Question: Where do the Fuchs shear moduli of a Coulomb crystal come from, and which cubic lattices are stable?

Take point charges on a cubic lattice in a uniform neutralising background, the classical model of a Wigner crystal. I would like to derive the bcc values c₄₄ = 0.1828 and (c₁₁ − c₁₂)/2 = 0.0245, in units of nZ²e²/a with a the Wigner–Seitz radius. Three things stop me. The second derivative of 1/r falls off as 1/r³, so the lattice sum does not converge absolutely. When I deform the lattice with the matrix 1 + η and a traceless η, I get a negative (c₁₁ − c₁₂)/2 for bcc. And the Voigt average of the two moduli seems to be −2/15 of the Madelung constant, for which I see no reason.

How is this done properly? What happens for simple cubic? And how large are the moduli for a bcc crystal of charged polystyrene spheres at weak screening?

Answer

Write the energy as an integral over Gaussians, each of which can be summed over the lattice, and use a strain that conserves the volume to all orders. Both moduli then follow from rapidly converging sums, and the factor −2/15 follows from an integration by parts.

1. Premises and conventions

(a) Identical point charges Ze occupy an infinite simple cubic (sc), body-centred cubic (bcc) or face-centred cubic (fcc) lattice of number density n. A uniform background of opposite charge makes the crystal neutral and stays uniform when the crystal is deformed.

(b) The charges are at rest on their sites. The energy is the static interaction energy, without thermal or zero-point motion.

(c) The pair interaction is q² exp(−κr)/r, with q² = Z²e²/(4πε₀εᵣ) in SI units and εᵣ the relative permittivity of the medium. In Gaussian units and in vacuum, q² = Z²e². The Coulomb crystal is defined as the limit κ → 0, taken after the limit of infinite volume. The screening constant κ is held fixed during a deformation.

(d) "Stable" means that the energy rises in second order under every homogeneous, volume-conserving strain.

I use two lengths, the Wigner–Seitz radius a = (3/(4πn))^(1/3) and ℓ = n^(−1/3). Their ratio is

λ = a/ℓ = (3/(4π))^(1/3) = 0.620350.

The Coulomb energy per particle is written u = ζq²/a. This defines the Madelung constant ζ, including its sign. Moduli are measured in the unit

M = nq²/a.

2. The energy as a single integral

Per particle, the particle–particle energy is half the sum of the pair interaction over all other sites R. The particle–background energy is −n times the volume integral of the pair interaction, and the background–background energy is +n/2 times the same integral. Together,

u = (q²/2) [ Σ′ exp(−κR)/R − n ∫ d³r exp(−κr)/r ],   (1)

where the prime omits R = 0. For κ > 0 both terms are finite.

Put R = ℓx, so that the vectors x form a lattice of unit density. The standard integral

∫₀^∞ s^(−1/2) exp(−As − β/s) ds = √(π/A) exp(−2√(Aβ)),

taken with A = πx², gives

exp(−κR)/R = (1/ℓ) ∫₀^∞ s^(−1/2) exp(−πsx² − β/s) ds,   β = κ²ℓ²/(4π).   (2)

Insert (2) in both terms of (1). The integrands are positive, so the sum and the volume integral may be taken inside the integral over s. The volume integral of the Gaussian is ∫ d³x exp(−πsx²) = s^(−3/2). Hence

u = (q²/(2ℓ)) ∫₀^∞ s^(−1/2) exp(−β/s) f(s) ds,   (3)

f(s) = θ(s) − 1 − s^(−3/2),   θ(s) = Σ exp(−πsx²).

Here θ includes the site x = 0, and the term −1 removes it again.

Let k run over the reciprocal lattice, defined by the condition that k·x is an integer for all x. It also has unit density. Poisson's summation formula, applied to a Gaussian, states

θ(s) = s^(−3/2) θ*(1/s),   θ*(s) = Σ exp(−πsk²).   (4)

We can now read off f at both ends. For s → ∞, the definition gives f = −s^(−3/2) plus exponentially small terms. For s → 0, equation (4) gives f = −1 plus terms that are exponentially small in 1/s. Thus s^(−1/2)|f| is integrable. Since exp(−β/s) ≤ 1, dominated convergence allows us to take the Coulomb limit by setting β = 0 in (3). This settles the convergence problem.

3. The Ewald form

Split the integral (3) at s = 1. Above 1, keep the sum over x. Below 1, use (4) and substitute s → 1/s in the sum over k ≠ 0. The factor s^(−1/2) s^(−3/2) = s^(−2) cancels against the Jacobian, so no power of s remains in that sum.

To treat the two sums together, give every nonzero vector of either lattice a number y, an index p and a weight W:

direct lattice:   y = πx²,   p = −1/2,   W(s) = exp(−β/s);
reciprocal lattice:   y = πk²,   p = 0,   W(s) = exp(−βs).

Define

φ(p, y) = ∫₁^∞ s^p W(s) exp(−ys) ds.   (5)

From here on, Σ without further comment runs over the nonzero vectors of both lattices. The energy becomes

u = (q²/(2ℓ)) [ Σ φ(p, y) − C ],   (6)

C = ∫₁^∞ s^(−2) exp(−β/s) ds + ∫₀¹ s^(−1/2) exp(−β/s) ds.

The constant C collects the terms −s^(−3/2) above the split and −1 below it. It does not depend on the shape of the lattice, and for β = 0 it equals 1 + 2 = 3.

Differentiating (5) under the integral gives

∂φ(p, y)/∂y = −φ(p + 1, y).   (7)

For β = 0 the functions follow from φ(−1/2, y) = √(π/y) erfc(√y) and φ(0, y) = exp(−y)/y, together with a recursion obtained by partial integration:

φ(p + 1, y) = [exp(−y) + (p + 1) φ(p, y)]/y.

4. Strains that conserve the volume

By the polar decomposition, a homogeneous deformation is a symmetric positive matrix followed by a rotation, and the rotation does not change the energy. Write the symmetric matrix as exp(η), with η symmetric. Because det exp(η) = exp(tr η), the volume is conserved to all orders when tr η = 0.

Under such a strain n, ℓ, β and C keep their values, and an external pressure does no work. The strained lattice is still a Bravais lattice, in which every site is a centre of inversion. No force therefore acts on any particle, and there is no internal relaxation to include.

Separate the diagonal and non-diagonal parts of the strain:

D = η₁₁² + η₂₂² + η₃₃²,
N = 2(η₁₂² + η₂₃² + η₃₁²),
D + N = tr η².

Hooke's energy density for a cubic crystal is

(c₁₁/2) D + c₁₂(η₁₁η₂₂ + η₂₂η₃₃ + η₃₃η₁₁) + c₄₄N.

Squaring tr η = 0 shows that the bracket multiplying c₁₂ equals −D/2. So the change of energy per volume is

nΔu = c′D + c₄₄N,   c′ = (c₁₁ − c₁₂)/2.   (8)

Equation (8), for the deformation exp(η), is the definition of the two Fuchs moduli. Since D and N can be chosen independently, stability in the sense of (d) means c′ > 0 and c₄₄ > 0.

5. Expansion to second order

The direct vectors go over into exp(η)x. The reciprocal vectors go over into exp(−η)k, which preserves every product k·x. Let v stand for either x or k. Then y = πv² becomes π v·exp(±2η)v, so

Δy = ±2π v·ηv + 2π v·η²v + …,   (9)

with the upper sign for the direct lattice. For any smooth function g(y),

Δg = g′Δy + (1/2) g″(Δy)² + ….

Group the vectors into shells, a shell being all vectors obtained from one of them by permuting the components and changing their signs. The quantity

h = (v₁²v₂² + v₂²v₃² + v₃²v₁²)/v⁴

is the same for all members of a shell. It is 0 along a cube edge, 1/4 along a face diagonal and 1/3 along a body diagonal.

In an average over a shell, any product containing an odd power of a component vanishes, and the three axes are equivalent. With v⁴ = v₁⁴ + v₂⁴ + v₃⁴ + 2hv⁴, this gives

⟨v₁²⟩ = v²/3,   ⟨v₁²v₂²⟩ = hv⁴/3,   ⟨v₁⁴⟩ = (1 − 2h)v⁴/3.

It follows that ⟨v·ηv⟩ = (v²/3) tr η = 0. The first-order change of the energy vanishes, and the sign in (9) drops out. The two second-order averages are

⟨v·η²v⟩ = (v²/3)(D + N),

⟨(v·ηv)²⟩ = ⟨v₁⁴⟩D + ⟨v₁²v₂²⟩(−D + 2N) = v⁴[(1/3 − h)D + (2h/3)N].

In the last line, −D comes from the cross products of diagonal elements and 2N from the squares of the non-diagonal ones. The mean change of g over a shell is therefore

⟨Δg⟩ = (2/3) y g′ (D + N) + 2y²g″ [(1/3 − h)D + (2h/3)N].   (10)

Apply (10) to g = φ(p, y) in (6). By (7), g′ = −φ(p + 1, y) and g″ = φ(p + 2, y). Four sums appear:

S₀ = Σ φ(p, y),
S₁ = Σ y φ(p + 1, y),
S₂ = Σ y² φ(p + 2, y),
H = Σ h y² φ(p + 2, y).

The prefactor of the energy density is nq²/(2ℓ) = λM/2. Comparing the coefficients of D and N with (8) gives

c′ = (λ/3)(S₂ − S₁ − 3H) M,   (11)

c₄₄ = (λ/3)(2H − S₁) M.   (12)

These hold for any κ ≥ 0. In the Coulomb limit, (6) also gives

ζ = (λ/2)(S₀ − 3).   (13)

6. The Voigt average and the factor −2/15

The Voigt modulus μ is defined by imposing the same strain on crystallites of all orientations and writing the mean energy density as μ tr η².

A crystal axis is then a random unit vector e. Its fourth moments are isotropic, which gives ⟨(e·ηe)²⟩ = [(tr η)² + 2 tr η²]/15 = (2/15) tr η². Summing over three axes, the mean of D is (2/5) tr η², and so the mean of N is (3/5) tr η². From (8),

μ = (2c′ + 3c₄₄)/5.   (14)

Put the same two means into (10). The square bracket becomes

[(2/5)(1/3 − h) + (3/5)(2h/3)] tr η² = (2/15) tr η².

The direction-dependent quantity h has cancelled, and the mean change of g is

[(2/3) y g′ + (4/15) y²g″] tr η².   (15)

Now return to the unsplit integral (3), with β = 0. The strain acts on θ and leaves the other two terms of f unchanged. By the definition of θ and by (4), the strain derivatives of θ are exponentially small at both ends of the integral, so we may differentiate under the integral sign.

Each term of θ is g = exp(−sy), which depends on the product sy. Hence y g′ = s ∂g/∂s and y²g″ = s² ∂²g/∂s². With the operator

L = (2/3) s d/ds + (4/15) s² d²/ds²,

equation (15) yields

μ = (nq²/(2ℓ)) ∫₀^∞ s^(−1/2) Lθ ds.

L annihilates a constant. It also annihilates s^(−3/2), because

(2/3)(−3/2) + (4/15)(15/4) = −1 + 1 = 0.

We may therefore replace Lθ by Lf. Integrate by parts, with primes now denoting derivatives with respect to s. The boundary terms are multiples of s^(1/2) f and s^(3/2) f′, and by the limiting forms found in section 2 both vanish at 0 and at ∞. Thus

∫₀^∞ s^(1/2) f′ ds = −(1/2) ∫₀^∞ s^(−1/2) f ds,

∫₀^∞ s^(3/2) f″ ds = (3/4) ∫₀^∞ s^(−1/2) f ds.

The integral on the right is the one in the energy (3). Its coefficient is

(2/3)(−1/2) + (4/15)(3/4) = −1/3 + 1/5 = −2/15,

and so

μ = −(2/15) nu = −(2/15) ζM.   (16)

This is an identity for each of the three Coulomb lattices. Combined with (14), it reads 2c′ + 3c₄₄ = −(2/3)ζM, so the Madelung constant and one modulus fix the other. The two stability conditions become a single window:

0 < c₄₄/M < −(2/9)ζ.   (17)

7. Values for the three cubic lattices

At unit density the lattices are the following sets, built from integer triples m = (m₁, m₂, m₃). I list every shell with y < 26, as a representative triple times the number of vectors, and use these shells in all the sums.

sc: vectors m, with no restriction.
(1,0,0)×6, (1,1,0)×12, (1,1,1)×8, (2,0,0)×6, (2,1,0)×24, (2,1,1)×24, (2,2,0)×12.

bcc: vectors 2^(−2/3) m, with the three integers all even or all odd.
(1,1,1)×8, (2,0,0)×6, (2,2,0)×12, (3,1,1)×24, (2,2,2)×8, (4,0,0)×6, (3,3,1)×24, (4,2,0)×24.

fcc: vectors 2^(−1/3) m, with an even sum of the three integers.
(1,1,0)×12, (2,0,0)×6, (2,1,1)×24, (2,2,0)×12, (3,1,0)×24, (2,2,2)×8.

The sc lattice is its own reciprocal. The bcc and fcc lattices are reciprocal to each other, since both have unit density and the scalar product of a vector of one with a vector of the other is an integer.

For β = 0 the sums are:

bcc:  S₀ = 0.111538,  S₁ = 0.547937,  S₂ = 2.814074,  H = 0.715903
fcc:  S₀ = 0.111718,  S₁ = 0.548465,  S₂ = 2.815304,  H = 0.722288
sc:   S₀ = 0.162703,  S₁ = 0.689162,  S₂ = 3.141554,  H = 0.097311

Equations (11) to (14) then give, with the moduli in units of M:

bcc:  ζ = -0.895929,  c′ = 0.02449,  c₄₄ = 0.18277,  μ = 0.11946
fcc:  ζ = -0.895874,  c′ = 0.02067,  c₄₄ = 0.18530,  μ = 0.11945
sc:   ζ = -0.880059,  c′ = 0.44675,  c₄₄ = -0.10226,  μ = 0.11734

These values of μ were formed from c′ and c₄₄ without using (16), so they provide a check. The ratios μ/ζ are -0.133333, -0.133333 and -0.133333, in agreement with −2/15.

Both bcc and fcc have two positive moduli and are stable, and bcc has the lowest energy of the three. For bcc the upper edge of the window (17) is 0.1991. The value c₄₄/M = 0.1828 lies within a tenth of that edge, which leaves little for c′: the ratio c₄₄/c′ is 7.46.

Simple cubic has c₄₄ < 0 and is unstable. A shear with η₁₂ = η₂₁ = γ and all other components zero has N = 2γ², so it changes the energy density by 2c₄₄γ², which is negative. Equation (12) shows the reason. The shortest vectors of both the direct and the reciprocal sc lattice lie along the cube edges, where h = 0. They add to S₁ and contribute nothing to H. The remaining shells bring H to 0.0973, short of the value S₁/2 = 0.3446 that stability requires. The Voigt modulus of sc is nevertheless positive, so a positive μ does not establish stability.

In the plane of the two Coulomb moduli, bcc and fcc almost coincide just inside the upper edge of the stability window (17), while sc lies well beyond its lower edge, at negative c₄₄. The sloping line is the identity 2c′ + 3c₄₄ = −(2/3)ζM for the bcc value ζ = -0.8959, and the vertical lines bound the stretch on which both moduli are positive. The three Madelung constants differ so little that all three lattices lie on or close to this one line, and their position along it decides their stability.

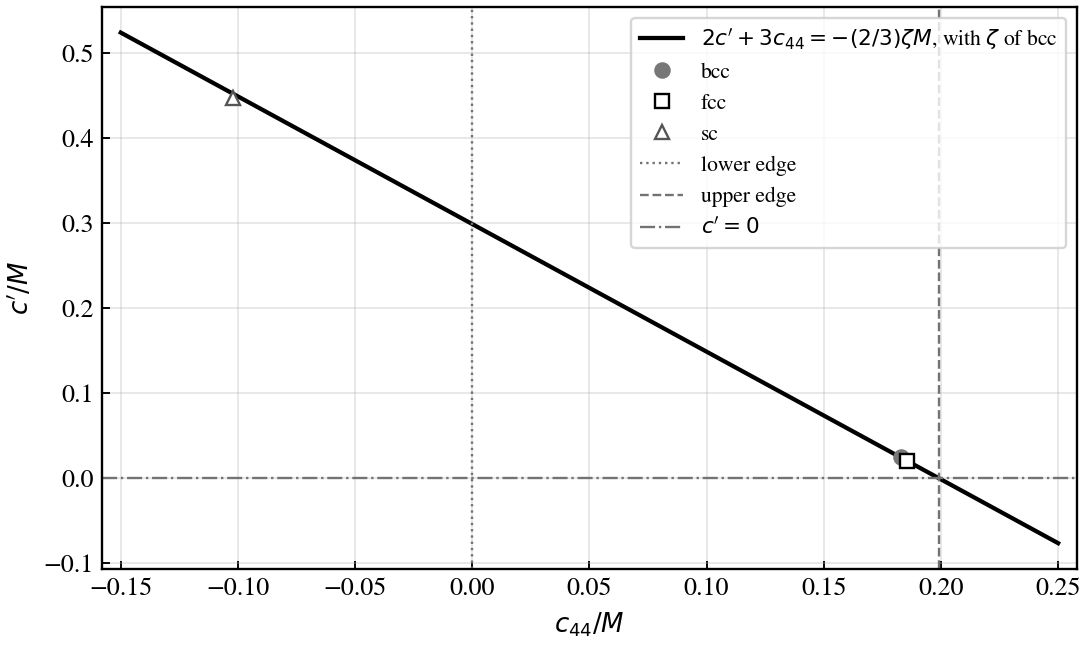

8. Why the matrix 1 + η gives a negative result

For traceless η, the matrix 1 + η changes the volume by the factor

J = det(1 + η) = 1 − (1/2) tr η² + ….

This change is of the same order as the shear energy. Write 1 + η as J^(1/3) times a volume-conserving matrix. The logarithm of the latter equals η to first order, which suffices in (8) because the energy has no linear term.

At fixed shape, with the background following the volume, the Coulomb energy (3) is proportional to 1/ℓ. The dilation therefore multiplies u by J^(−1/3) = 1 + (1/6) tr η² + …. To second order,

nΔu = (c′ + ζM/6) D + (c₄₄ + ζM/6) N,

with n the density before the deformation. For bcc the coefficient of D is -0.1248 M. This is your negative number. The extra term is the electrostatic energy gained by compressing the crystal, and it is absent at fixed volume.

9. Illustration: a bcc crystal of charged polystyrene spheres

Model the spheres as point charges at rest on a bcc lattice in a solvent. The assumed parameters are a charge number Z = 1000, a density n = 2 × 10¹⁵ m⁻³ and a solvent permittivity εᵣ = 40; the temperature is T = 300 K. The results below belong to this model.

Take the small ions to be monovalent counterions of mean density Zn, with no added salt, and treat them in Debye–Hückel linear response. Their mean density provides the background. The part of the free energy that depends on the lattice shape is then the pair sum in (1), with

κ² = Zne²/(ε₀εᵣ kB T),

where kB is Boltzmann's constant. An isothermal strain at constant volume leaves κ unchanged, as premise (c) requires.

The parameters give a = 4.92 μm and q²/a = 7.31 eV, which is 283 kB T. The unit of the moduli is

M = 0.00234 Pa.

The screening is weak in the sense that the screening length exceeds a: κa = 0.921, and β = 0.175.

In the Coulomb limit, the bcc values of section 7 give

c₄₄ = 4.28 × 10⁻⁴ Pa,
c′ = 5.74 × 10⁻⁵ Pa,
μ = −(2/15)ζM = 2.80 × 10⁻⁴ Pa.

To include the screening, evaluate (5) with the weights W at this β. The sums become S₁ = 0.45490, S₂ = 2.32740 and H = 0.59350. Equations (11), (12) and (14) then give

c₄₄ = 0.1514 M = 3.55 × 10⁻⁴ Pa,
c′ = 0.0190 M = 4.46 × 10⁻⁵ Pa,
μ = 0.0984 M = 2.31 × 10⁻⁴ Pa.

Screening lowers c₄₄ by 17% and c′ by 22% from the Fuchs values. Both remain positive, so the model colloidal crystal is stable against every small homogeneous strain that conserves its volume.